Appendix: Phonon angular momentum in a temperature gradient and the counter-rotation of a free crystal

Conventions. The crystal is nonmagnetic and its lattice vibrations are harmonic between collisions. Cartesian indices are i, j, l, repeated indices are summed, and ε_ijl is the Levi-Civita symbol. Mass-weighted displacements are written q, so that the kinetic energy is the sum of q̇²/2. A mode of wave vector k and branch σ has frequency ω, unit polarisation vector e, group velocity v = ∂ω/∂k and time factor exp(−iωt). A star denotes complex conjugation and a dagger the conjugate transpose. The equilibrium occupation is n₀ = 1/[exp(x) − 1] with x = ħω/(k_B T), and n₀′ denotes ∂n₀/∂T at fixed ω. The symbol J stands for the angular momentum of the vibrations, V for the crystal volume. In wurtzite GaN the z axis points along +c, with x and y in the basal plane.

Problem 1. Angular momentum of one mode

The vibrational angular momentum is J = Σ q × q̇, summed over all vibrating units. Express its expectation value through the occupations n of the modes, and show that it vanishes in equilibrium.

Solution. For N unit cells at positions R, the displacement is

q(R) = Σ_kσ √[ħ/(2ωN)] {e a exp[i(k·R − ωt)] + e* a† exp[−i(k·R − ωt)]},

where a and a† are the annihilation and creation operators of the mode. The time derivative multiplies the first term by −iω and the second by +iω. Take a state without coherence between different modes, so that only products of a and a† of the same mode have nonzero expectation values. The sum over cells cancels the factor 1/N, and each mode contributes

[ħ/(2ω)] (−iω) (e* × e) ⟨a a† + a† a⟩ = −iħ (e* × e) (n + 1/2).

Hence

J = Σ_kσ l (n + 1/2), with l = −iħ e* × e.

With the matrices (S_i)_jl = −iε_ijl this reads l_i = ħ e†S_i e. For several atoms per cell, the same expression is summed over the atomic parts of e.

An elliptical mode serves as a check. The vector e = (cos θ, i sin θ, 0) gives l_z = ħ sin 2θ. Classically the same mode moves as q = A (cos θ cos ωt, sin θ sin ωt, 0). Its energy is E = A²ω²/2 and its angular momentum is A²ω sin θ cos θ = (E/ω) sin 2θ. Inserting E = ħω(n + 1/2) reproduces the quantum result.

In equilibrium, modes at k and −k compensate. Real force constants make the dynamical matrix obey D(−k) = D(k)*. The modes at −k can therefore be chosen with the same frequency and with polarisation e*. Conjugation exchanges the factors of the cross product, so l(−k) = −l(k). The occupations at k and −k are equal, and the sum vanishes together with its zero-point part.

Problem 2. Response to a temperature gradient

A steady, uniform gradient ∂T/∂x_j acts on the phonons. Collisions restore n₀ at the rate 1/τ, with the same τ for all modes. Find J/V to first order in the gradient.

Solution. In the steady state the drift term of the Boltzmann equation balances the collision term:

v_j (∂T/∂x_j) n₀′ = −(n − n₀)/τ.

The occupation on the left has been replaced by n₀, which is correct to first order. Therefore

n = n₀ − τ v_j n₀′ ∂T/∂x_j.

The equilibrium and zero-point parts give no angular momentum, by Problem 1. What remains is

J_i/V = α_ij ∂T/∂x_j, with α_ij = −(τ/V) Σ_kσ l_i v_j n₀′.

Both l and v change sign between k and −k. Their product is even, so the two contributions add where the equilibrium ones cancelled. Differentiating the Bose function gives

n₀′ = (x/T)/[4 sinh²(x/2)].

The minus sign in α has a direct meaning: modes moving down the gradient, from hot to cold, are overpopulated.

Problem 3. Which crystals allow the effect

Find the condition that a point group imposes on α, count the groups that permit a nonzero tensor, and determine its form for the wurtzite point group C6v.

Solution. Under an orthogonal operation R the gradient transforms as a polar vector, ∇T → R∇T. Angular momentum is an axial vector, J → det(R) R J. If R maps the crystal onto itself, the tensor must satisfy

α = det(R) R α Rᵀ.

Thus α is an axial tensor of rank two. Averaging the right-hand side over the group projects any tensor onto the allowed ones. The trace of this projector is the number of independent components:

ν = (1/|G|) Σ_R det(R) (tr R)²,

where |G| is the number of operations. A proper rotation through angle θ contributes (1 + 2 cos θ)². This is 9 for the identity and 1, 0, 1 and 4 for twofold, threefold, fourfold and sixfold rotations. Multiplying a rotation by the inversion reverses the sign of its contribution. In a group that contains the inversion, all contributions cancel in pairs and ν = 0.

There remain the 21 crystallographic point groups without inversion. In Schoenflies notation, the sum gives:

ν = 9: group C1
ν = 5: group C2
ν = 4: group Cs
ν = 3: groups D2, C4, C3, C6
ν = 2: groups C2v, S4, D4, D3, D6
ν = 1: groups C4v, D2d, C3v, C6v, T, O
ν = 0: groups C3h, D3h, Td

A nonzero α is therefore allowed in 18 point groups, called gyrotropic. Lack of an inversion centre is necessary but not sufficient, as the last line shows.

For C6v, the twofold rotation about z removes the four components with exactly one index z. The mirror y → −y has determinant −1 and removes α_xx, α_yy and α_zz. The sixfold rotation then requires α_xy = −α_yx. One number is left, in agreement with ν = 1, and

J/V = α_yx ẑ × ∇T.

A gradient along c gives no angular momentum at this order. An in-plane gradient gives an angular momentum that lies in the plane and is perpendicular to the gradient. For a gradient tilted by an angle θ from c, the magnitude is |α_yx| |∇T| sin θ.

Problem 4. A vibrational triplet with polar coupling

Construct a model with the tensor form of Problem 3 and evaluate α_yx. The model has one triplet of optical vibrations per primitive cell, with assumed frequency ω₀ and assumed coupling velocity κ > 0. Let k be the length of the in-plane part of the wave vector, k̂ the unit vector along that part, and ĝ = ẑ × k̂. The assumed dynamical matrix is

D = (ω₀ + κk G)², with G = ĝ·S.

The Brillouin zone is replaced by a cylinder about z with in-plane radius k_m, whose height is chosen so that it holds one wave vector per primitive cell. The radius satisfies κk_m < ω₀.

Solution. The matrix is admissible: G is Hermitian, and reversing k reverses ĝ while conjugation reverses S, so D(−k) = D(k)*. Since ẑ × k̂ and S are both axial, G also respects the mirrors that contain the z axis.

The action of G on a vector is G e = i ĝ × e. Its eigenvectors are

e₊ = (ẑ + i k̂)/√2, e₀ = ĝ, e₋ = (ẑ − i k̂)/√2,

with eigenvalues m = 1, 0, −1. The frequencies and angular momenta follow as

ω_m = ω₀ + mκk, l = mħ ĝ.

The three angular momenta at a given k sum to zero. A net response can still arise because the branches with m = 1 and m = −1 have opposite velocities, v = mκ k̂. The product of l and v contains m², so both branches contribute with the same sign.

The y component of ĝ is k̂_x. With n_c primitive cells per unit volume, the formula of Problem 2 becomes

α_yx = −τħκ n_c ⟨k̂_x² [n₀′(ω₀ + κk) + n₀′(ω₀ − κk)]⟩,

where the brackets average over the cylinder. The angular average of k̂_x² is 1/2. In the sum of the two occupations the terms linear in κk cancel. To leading order in κk_m/ω₀,

α_yx = −τħκ n_c n₀′(ω₀).

Exchanging the indices replaces k̂_x² by −k̂_y², which gives α_xy = −α_yx as symmetry requires.

The result can be rewritten with the heat capacity of one oscillator, C = ħω₀ n₀′ = k_B x² / [4 sinh²(x/2)]:

α_yx = −τκ n_c C/ω₀.

For k_B T much larger than ħω₀, C tends to k_B and α_yx tends to −τκ n_c k_B/ω₀. Planck's constant drops out in this limit, and so does the temperature if τ is held fixed.

The leading-order response is compared with its high-temperature limit −τκ n_c k_B/ω₀ as the temperature varies, with τ, κ, n_c and ω₀ held fixed and both divided by that limit. The response is strongly suppressed when k_B T is much smaller than ħω₀ and approaches the limit from below on heating. At k_B T = ħω₀ it has reached 0.92 of the limiting value.

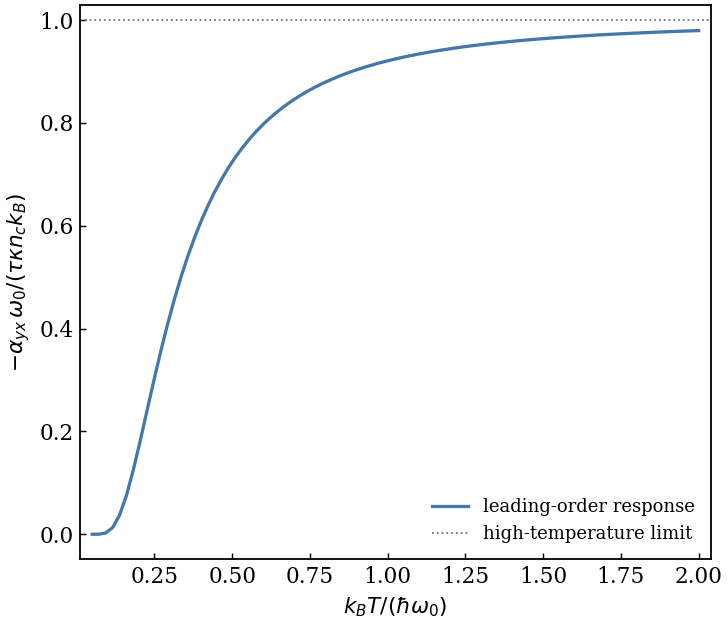

Problem 5. Counter-rotation of a free body

A homogeneous cube of edge L and density ρ floats freely, with its edges along x, y and z. It is initially at rest and without a gradient. A temperature difference ΔT is then established along x, hot at the +x face, and is kept fixed relative to the body. Heating and cooling exert no torque. Find the angular velocity Ω.

Solution. Let the atoms have masses M, reference positions R measured from the centre of mass, and displacements u in a frame that rotates with the body. The frame is fixed by the Eckart condition Σ M R × u = 0, which also removes Σ M R × u̇. With the moment of inertia taken at the reference positions, the total angular momentum is

L_tot = I Ω + Σ M u × u̇ = I Ω + J.

It is zero initially and no torque acts, so

Ω = −J/I.

For an axis through the centre of the cube and parallel to an edge,

I = ρ ∫ (x² + z²) dV = ρL⁵/6.

The gradient is ΔT/L and the volume L³, so with α_yx taken at the mean temperature J_y = α_yx ΔT L². Hence

Ω_y = −6 α_yx ΔT/(ρL³).

At fixed α_yx, ρ and ΔT, halving the edge multiplies the angular velocity by 8.

In the triplet model the density cancels. With m_c the mass of a primitive cell, n_c = ρ/m_c, and

Ω_y = 6τħκ n₀′ ΔT/(m_c L³).

The sign is positive. Phonons moving towards the cold face carry angular momentum along −y in both branches, and the body turns about +y.

The variation of α with temperature inside the cube can be included. The local response is integrated over a linear temperature profile, and ∫ n₀′ dT is the difference of the occupations at the two faces:

Ω_y = 6τħκ [n₀(hot) − n₀(cold)]/(m_c L³).

Problem 6. Wurtzite GaN with an in-plane gradient

Apply the chain to a free GaN cube with L = 1000 nm, mean temperature 300 K and ΔT = 10 K along x. The vibrations are described by the triplet model.

Solution. The inputs are as follows.

Triplet frequency: ω₀ = k_B Θ/ħ is assumed, with Θ set equal to the compiled Debye temperature of 600 K (Ioffe Institute).
Coupling velocity: κ = 100 m/s, assumed.
Relaxation time: τ = 10 ps, assumed.
In-plane zone radius: k_m = 10 nm⁻¹, assumed.
Density: ρ = 6000 kg/m³, assumed.
Atomic masses: 69.723 amu for Ga and 14.007 amu for N.

The wurtzite primitive cell contains two formula units. Its mass is m_c = 167 amu, and n_c = ρ/m_c = 2.16 × 10²⁸ m⁻³.

First, the occupation. The frequency is ω₀ = 7.86 × 10¹³ s⁻¹, so x = 2.00 and n₀′ = 0.00121 K⁻¹. The heat capacity per oscillator is 0.724 k_B.

Second, the response coefficient. The leading-order formula gives

α_yx = −2.75 × 10⁻¹⁸ J s m⁻² K⁻¹.

The ratio κk_m/ω₀ is 0.0127. For these parameters the full average over the cylinder agrees with the leading-order formula to within one part in a thousand.

Third, the phonon angular momentum. The gradient is 1.00 × 10⁷ K/m, which gives J_y/V = −2.75 × 10⁻¹¹ J s m⁻³. Per primitive cell the magnitude is 1.21 × 10⁻⁵ ħ. The whole cube holds J_y = −2.75 × 10⁻²⁹ J s, or 2.60 × 10⁵ ħ in magnitude.

Fourth, the rotation. The moment of inertia is I = 1.00 × 10⁻²⁷ kg m², and

Ω_y = 0.0275 rad/s.

At this rate one full turn takes 229 s. The formula with the occupations at the two faces gives the same angular velocity to within one part in a thousand.

Two premises can be checked within the model. The distance travelled between collisions, τκ = 1.00 nm, is less than one hundredth of the edge, which supports the use of a local response. The change of occupation for a mode moving along the gradient has magnitude τκ n₀′ ΔT/L. Relative to n₀ this is 7.71 × 10⁻⁵, which supports the first-order treatment.

The angular velocity is a property of the model: it is proportional to the assumed product τκ. The direction rests on two separate grounds. That Ω is perpendicular to both c and the gradient follows from the point group and the shape of the body. That it points along +y rather than −y follows from the assumed sign of κ. Exchanging the +c and −c directions of the crystal, with the gradient unchanged, reverses the rotation.

Problem 7. Rotation at fixed heat flow

Rewrite the result of Problem 5 for a prescribed heating power P that enters the hot face and leaves through the cold face. Find the power needed in Problem 6.

Solution. Let K be the in-plane thermal conductivity. Fourier's law for a face of area L² and a gradient ΔT/L gives P = K L ΔT. Eliminating ΔT yields

Ω_y = −6 α_yx P/(K ρ L⁴).

At fixed power, α_yx, K and ρ, halving the edge multiplies the angular velocity by 16. One factor of 2 comes from the larger temperature difference, and the factor of 8 is that of Problem 5.

The compiled lattice thermal conductivity of GaN is 210 W m⁻¹ K⁻¹ at 300 K (Cormac Toher 2017). Taking it as the in-plane value, the cube of Problem 6 requires P = 2.10 mW. The model's angular velocity per unit power is then 0.0131 rad/s per mW for this edge length.